## When does a buried crack turn into a surface blister?

**Question.** A silicon foil lies above a proton-implanted plane at a depth of 20 µm. I picture a gas-filled, penny-shaped crack of radius $a$ in that plane. If I equate its volume per pressure in an infinite solid with that of a clamped plate of thickness $h$, I get $(a/h)^3=256/(3\pi)$. What does this radius separate, how wide is the transition, and what are the numbers for my foil?

---

**Answer.** It is the radius where two limiting laws intersect: $V\propto a^3$ for $a\ll h$ and $V\propto a^6$ for $a\gg h$. It lies at $a_c=$ 3.01 $h$, or 60.1 µm here. The free surface is felt well below this radius: the leading correction to the buried law reaches 10 % at 0.573 $h$.

### Premises and dimensional analysis

The solid is an isotropic, linear elastic half-space with a traction-free surface. The crack is parallel to that surface at depth $h$, has a fixed radius $a$, and carries a uniform pressure $p$. Deflections are small compared with $h$. With Young's modulus $E$ and Poisson ratio $\nu$, define

$$E'=\frac{E}{1-\nu^2},\qquad D=\frac{E'h^3}{12},\qquad s=\frac ah .$$

Linearity makes the crack volume $V$ proportional to $p$. Dimensions then leave

$$V=\frac{p\,a^3}{E'}\,F(s,\nu).$$

So the geometry enters through $s$. What remains is $F$ at small and large $s$.

### Small $s$: the buried crack

In an infinite solid, Sneddon's solution gives the total opening $\delta=\frac{8p}{\pi E'}\sqrt{a^2-r^2}$. Integrating over the disc,

$$V_b=\frac{16\,p\,a^3}{3E'},\qquad F\to\frac{16}{3}.$$

For the first correction, take one Fourier component of opening, $\delta_k\cos kx$, and let $z$ point from the crack plane to the surface. Above the crack, its stress function in an infinite solid is $C(1+kz)e^{-kz}\cos kx$, with $C=E'\delta_k/(4k)$ and $\sigma_{zz}=\partial_x^2\phi$. The free surface requires $\phi=\partial_z\phi=0$ at $z=h$. The added image term is therefore

$$\phi_{\rm im}=-C e^{-kh}\left[1+kh+k(1+2kh)(h-z)\right]e^{-k(h-z)}\cos kx .$$

At $z=0$ it produces the tensile stress

$$\sigma_{\rm im}=\frac{E'k}{4}\,g(kh)\,\delta_k\cos kx,\qquad g(x)=(1+2x+2x^2)e^{-2x}.$$

A small crack acts as a point source of volume $V_b$. Summing over all in-plane wavevectors gives the image tension at its centre:

$$T=\frac{E'V_b}{8\pi}\int_0^\infty k^2g(kh)\,dk=\frac{5E'V_b}{16\pi h^3}=\frac{5}{3\pi}\,s^3p .$$

This tension adds to the pressure. Its variation across the crack is smaller by $s^2$. Hence

$$V=V_b\left[1+\frac{5}{3\pi}s^3+O(s^5)\right].$$

### Large $s$: the blister

Now the foil bends as a clamped plate. The solution of $D\nabla^4w=p$ with $w=w'=0$ at $r=a$ is

$$w=\frac{p(a^2-r^2)^2}{64D},\qquad V_p=\frac{\pi p a^6}{192D}=\frac{\pi p a^6}{16E'h^3},\qquad F\to\frac{\pi}{16}s^3 .$$

The first correction comes from the clamp, because the solid at the crack edge yields. The edge moment per length is $M=pa^2/8$. Near the edge $h$ is the one remaining length, so the edge rotation is $\theta=\lambda hM/D$ with a pure number $\lambda$ at given $\nu$. It is positive because the work $M\theta/2$ is stored elastic energy.

The rotation adds $\theta(a^2-r^2)/(2a)$ to $w$, and integration gives

$$V=V_p\left[1+6\lambda\frac ha+O\!\left(\frac{h^2}{a^2}\right)\right].$$

The edge shear force $pa/2$ enters one order later, since its product with $h$ is $4h/a$ times $M$. I have not solved the edge problem for $\lambda$. The numbers below use an assumed $\lambda=$ 1.

### Where the laws cross

Setting $V_b=V_p$ gives

$$\frac{16}{3}=\frac{\pi}{16}s_c^3\quad\Longrightarrow\quad s_c=\left(\frac{256}{3\pi}\right)^{1/3}.$$

The elastic constants cancel. This is an intersection of asymptotes, so the actual volume there needs a separate estimate.

Minimum potential energy supplies a lower bound. Use the trial opening $\propto\sqrt{a^2-r^2}$ without slip between the faces, and choose its amplitude to minimise the energy. With the spherical Bessel function $j_1$,

$$V\ge\frac{V_b}{1-\Gamma(s)},\qquad \Gamma(s)=\frac6\pi\int_0^\infty j_1(q)^2\,g(q/s)\,dq .$$

For small $s$, $j_1(q)\approx q/3$ returns $\Gamma=\frac{5}{3\pi}s^3$, in agreement with the image calculation. At larger $s$:

- At $a=h$, the volume is at least 1.28 $V_b$.
- At $a=a_c$, it is at least 3.01 $V_b$. That is more than the sum of the two asymptotes, $2V_b$.

So adding the two limiting laws underestimates the volume at their crossing.

The lower bound stays above the sum of the two limiting laws over the whole plotted range, and it leaves the buried law well before $a_c$. Each volume is divided by $V_b$ at the same radius and drawn against $a/h$, so the pressure and the elastic constants drop out.

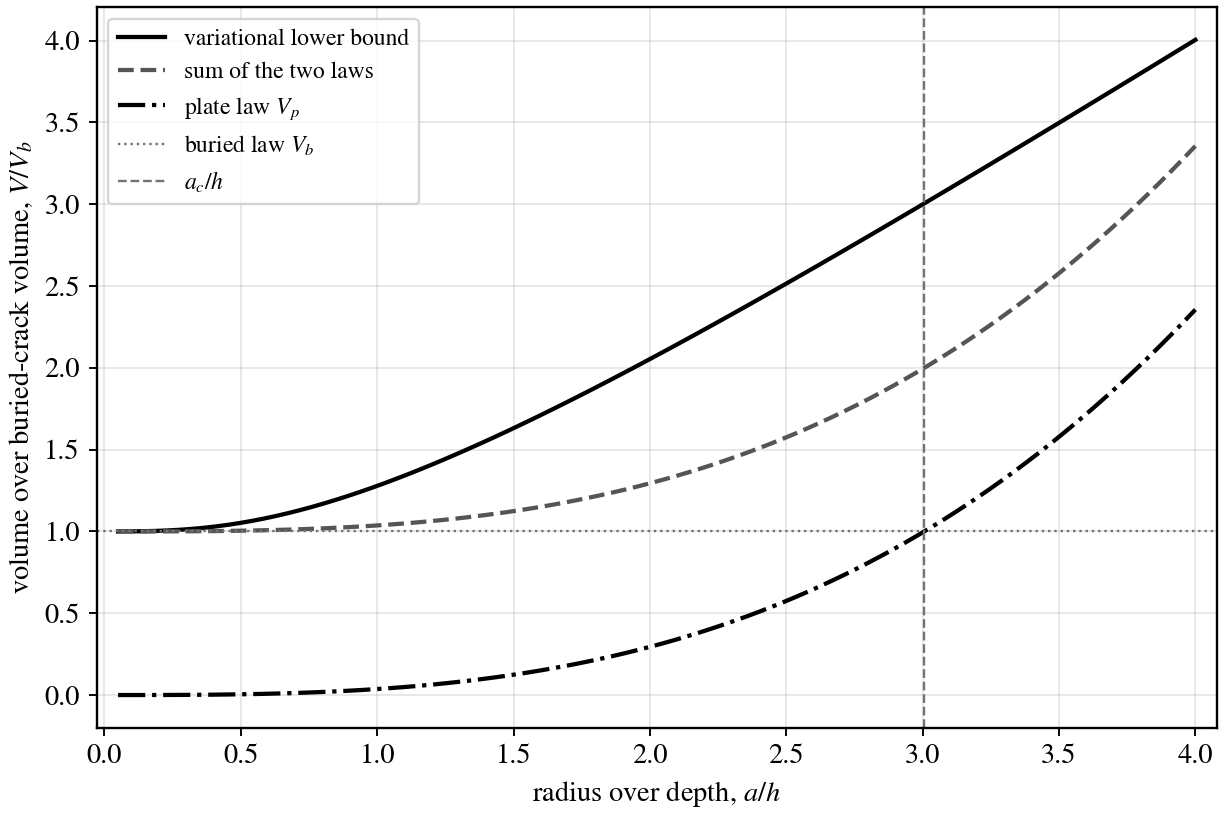

To bound the transition, let the leading correction equal a tolerance $\eta$:

$$a_-=h\left(\frac{3\pi\eta}{5}\right)^{1/3},\qquad a_+=\frac{6\lambda h}{\eta}.$$

The lower limit moves as $\eta^{1/3}$ and the upper one as $\eta^{-1}$.

### Scaling in each dimensional parameter

| Varied alone | Buried limit | Blister limit |
|---|---|---|
| radius $a$ | $V\propto a^3$ | $V\propto a^6$ |
| depth $h$ | $V\propto h^0$ | $V\propto h^{-3}$ |
| pressure $p$ | $V\propto p$ | $V\propto p$ |
| modulus $E'$ | $V\propto 1/E'$ | $V\propto 1/E'$ |

At fixed $a$, the asymptotes cross at the depth $h=a/s_c$. The variables $p$ and $E'$ produce no crossover within linear elasticity.

### Numbers for the silicon foil

I replace cubic silicon by an isotropic model with Voigt-averaged moduli. The compiled values (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. The averages are

$$\kappa=\frac{C_{11}+2C_{12}}{3},\quad G=\frac{C_{11}-C_{12}+3C_{44}}{5},\quad E'=\frac{4G(G+3\kappa)}{4G+3\kappa}.$$

This gives $E'=$ 174 GPa. For $h=$ 20 µm and $\eta=$ 10 %:

| Radius | Value |
|---|---|
| $a_-$, buried law corrected by $\eta$ | 11.5 µm |
| $a_c$, asymptotes cross | 60.1 µm |
| $a_+$, plate law corrected by $\eta$ (assumed $\lambda$) | 1200 µm |

Three example radii show the change in compliance:

| $a$ (µm) | Expression used | $V/p$ (µm³/MPa) |
|---|---|---|
| 5 | buried law with first correction | 0.00386 |
| 60.1 | variational lower bound | 20.0 |
| 2000 | plate law with first correction | 9.57 × 10⁹ |

The small-deflection premise limits the pressure in the last row. The plate's central deflection is $w_0=pa^4/(64D)$, which reaches $\eta h$ at $p=64D\eta h/a^4=$ 928 Pa. The tabulated $V/p$ is a slope at small pressure, so it must not be multiplied by 1 MPa for that blister.

**In short:** use the buried law for $a\ll h$ and the plate law for $a\gg h$. The radius $a_c$ marks where their extrapolations meet, inside a broad transition.